# Carbon monoxide in an N₂O–air stream: what does N₂O do to the lower limit?

## Model and conventions

I consider CO leaking into an exhaust line that carries air and N₂O. The N₂O mole fraction of the oxidiser (air plus N₂O, without the CO) is $x$. I write $\ell$ for the moles of CO per mole of oxidiser at the lower limit. The CO mole fraction of the whole unreacted mixture is then

$$L=\frac{\ell}{1+\ell}.$$

My limit criterion is thermal: the lower limit is the leanest mixture whose products reach a fixed temperature $T_L$ when it reacts adiabatically at constant pressure. I take $T_L$ to be the same for every $x$. The gases are ideal, oxygen is in surplus, and both reactions run to completion:

$$\mathrm{CO}+\tfrac12\mathrm{O_2}\to\mathrm{CO_2}\quad(\text{heat released } Q),$$

$$\mathrm{N_2O}\to\mathrm{N_2}+\tfrac12\mathrm{O_2}\quad(\text{heat released } q_d).$$

Both heats are per mole of CO or N₂O, at the inlet temperature $T_0$, and positive when released. Sensible enthalpies are counted from $T_0$ to $T_L$:

- $H_a$ belongs to one mole of air.
- $H_d$ belongs to the products of one mole of N₂O, which are 3/2 moles of gas.
- $S=h_{\mathrm{CO_2}}-\tfrac12h_{\mathrm{O_2}}$ is the net change in the products' sensible enthalpy per mole of CO burnt, since a CO₂ appears and half an O₂ disappears.

For numbers I use a model with $T_0=$ 300 K and these assumed parameters:

- limit temperature $T_L=$ 1500 K
- heats $Q=$ 280 kJ/mol and $q_d=$ 80 kJ/mol
- constant molar heat capacities $c=$ 33 J/(mol K) for both N₂ and O₂, and 52 J/(mol K) for CO₂
- dry air made of N₂ and O₂, with an O₂ mole fraction of 0.21

They give $H_a=c(T_L-T_0)=$ 39.6 kJ/mol, $H_d=\tfrac32c(T_L-T_0)=$ 59.4 kJ/mol and $S=$ 42.6 kJ/mol. The case I want is $x=$ 0.2.

## First attempt (WRONG: the decomposition heat is missing)

I treat N₂O as a source of half an oxygen molecule. It breaks up, leaves an N₂ behind, and the oxygen joins the surplus. Per mole of oxidiser, the combustion heat then has to warm the products to $T_L$:

$$\ell_w Q=(1-x)H_a+xH_d+\ell_w S.\qquad\text{(wrong)}$$

Solving for the ratio gives

$$\ell_w=\frac{(1-x)H_a+xH_d}{Q-S}.\qquad\text{(wrong)}$$

At $x=$ 0.2 this puts the limit at $L_w=$ 15.5 %, against 14.3 % in air alone. The attempt concludes that N₂O *raises* the lower limit: one mole of it turns into 3/2 moles of gas, and $H_d>H_a$ makes the products harder to heat. That conclusion is wrong.

## The symptom

I remove the fuel and let the final temperature $T$ be free. With $\ell_w=0$, the wrong balance becomes

$$0=c\left(1+\tfrac{x}{2}\right)(T-T_0),$$

so $T=T_0$. Yet the N₂O has decomposed completely, adiabatically, and with $q_d>0$. An exothermic reaction under these conditions must warm its products. The balance should have read

$$x q_d=c\left(1+\tfrac{x}{2}\right)(T-T_0),$$

which gives a rise of 441 K at $x=$ 0.2, without any CO.

## The faulty line

The fault is in the first balance, on its left side. I had put the decomposition *products* on the right, through $xH_d$, but had left the decomposition *heat* off the left.

Hess's law shows the same gap. Adding the two reactions gives

$$\mathrm{CO}+\mathrm{N_2O}\to\mathrm{CO_2}+\mathrm{N_2},$$

which releases $Q+q_d$. My wrong balance credits it with $Q$, as though the oxygen had come from air.

## Mended derivation

I start again from one mole of oxidiser and $\ell$ moles of CO. After reaction I have:

- $\ell$ moles of CO₂;
- the air's $1-x$ moles and the $\tfrac32x$ moles from N₂O, less the $\ell/2$ moles of O₂ consumed.

The sensible enthalpy of these products at $T_L$ is $(1-x)H_a+xH_d+\ell S$. The heat released at $T_0$ is $\ell Q+xq_d$. Enthalpy is conserved, so at the limit

$$\ell Q+xq_d=(1-x)H_a+xH_d+\ell S.$$

I collect the terms in $\ell$:

$$\boxed{\;\ell=\frac{A}{Q-S},\qquad A=(1-x)H_a+x(H_d-q_d)\;}$$

This requires $Q>S$ and $A\ge0$. The mole fraction follows as

$$L=\frac{\ell}{1+\ell}=\frac{A}{Q-S+A}.$$

For dilute fuel, meaning $Q$ large compared with $S$ and $A$, the leading term is

$$L\simeq\frac{(1-x)H_a+x(H_d-q_d)}{Q}.$$

The ratio $\ell$ is linear in $x$, with slope

$$\frac{d\ell}{dx}=\frac{H_d-q_d-H_a}{Q-S}.$$

It falls when $H_d-q_d<H_a$. Because $L=1-1/(1+\ell)$ increases with $\ell$, the mole fraction falls too. In the dilute form $L$ itself is linear in $x$.

In my model $H_d-q_d=$ −20.6 kJ/mol. This is negative: decomposing N₂O heats its own products to $T_L$ and has enthalpy left over for the air. The required fuel therefore reaches zero at

$$x_0=\frac{H_a}{H_a-H_d+q_d},$$

which is 0.658 here. Above $x_0$ the model needs no CO to reach $T_L$, and the formula for $\ell$ no longer applies.

## Size of the error

Subtracting the right ratio from the wrong one leaves the omitted term alone:

$$\ell_w-\ell=\frac{xq_d}{Q-S}.$$

At $x=$ 0.2 this is 0.0674 moles of CO per mole of oxidiser. In mole fractions of the whole mixture:

| Case | CO at the lower limit |
|---|---|
| Air alone | 14.3 % |
| With N₂O, wrong balance | 15.5 % |
| With N₂O, mended balance | 10.4 % |
| With N₂O, mended balance, dilute form | 9.84 % |

The slip overstates the limit by 5.10 percentage points, a factor of 1.49. It also gets the direction of the change wrong.

Which way does the lower limit move as N₂O replaces air in the oxidiser? The plot shows the limit from both balances against $x$, with $T_0=$ 300 K, $T_L=$ 1500 K and the model's heats and heat capacities held fixed. Both curves start from the air value of 14.3 %, but the wrong one rises with $x$, while the mended one falls towards zero at $x_0=$ 0.658.

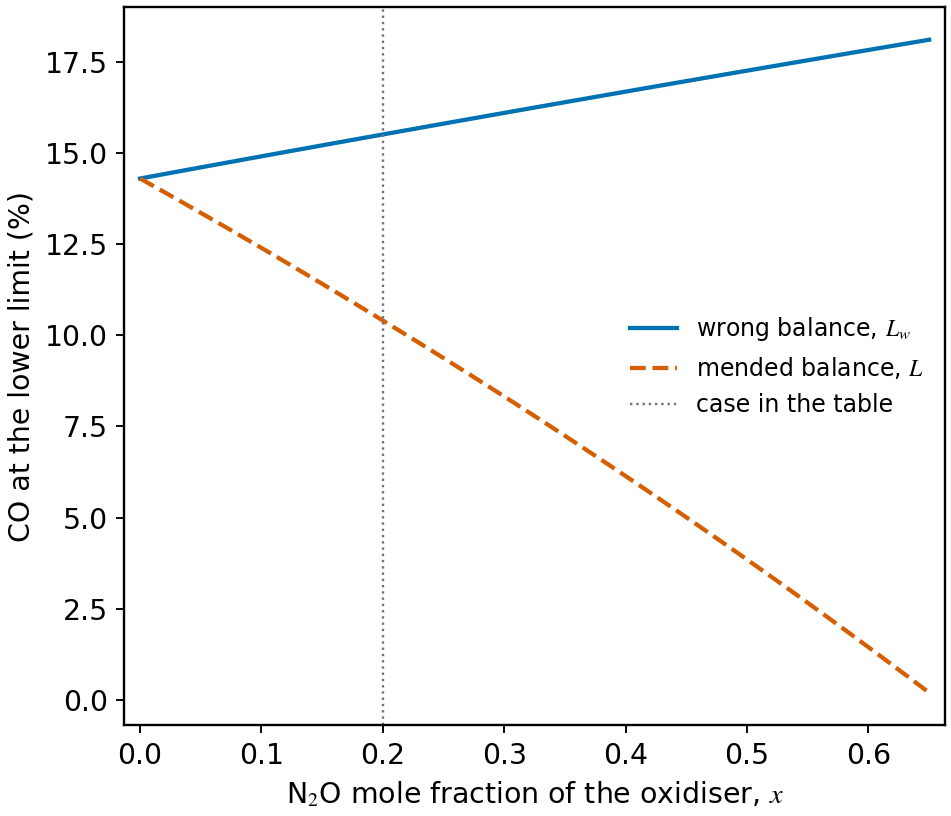

To see what that means for a leak, I take a mixture with 12 % CO and the same oxidiser. Its ratio is $n=L/(1-L)$ with that value of $L$, and the mended balance gives

$$T=T_0+\frac{nQ+xq_d}{c\left(1+\tfrac{x}{2}-\tfrac{n}{2}\right)+n\,c_{\mathrm{CO_2}}}.$$

This comes to 1617 K, above $T_L$. Dropping $xq_d$ gives 1228 K, below $T_L$. The wrong balance passes the mixture as too lean to burn, while the mended one places it above the lower limit.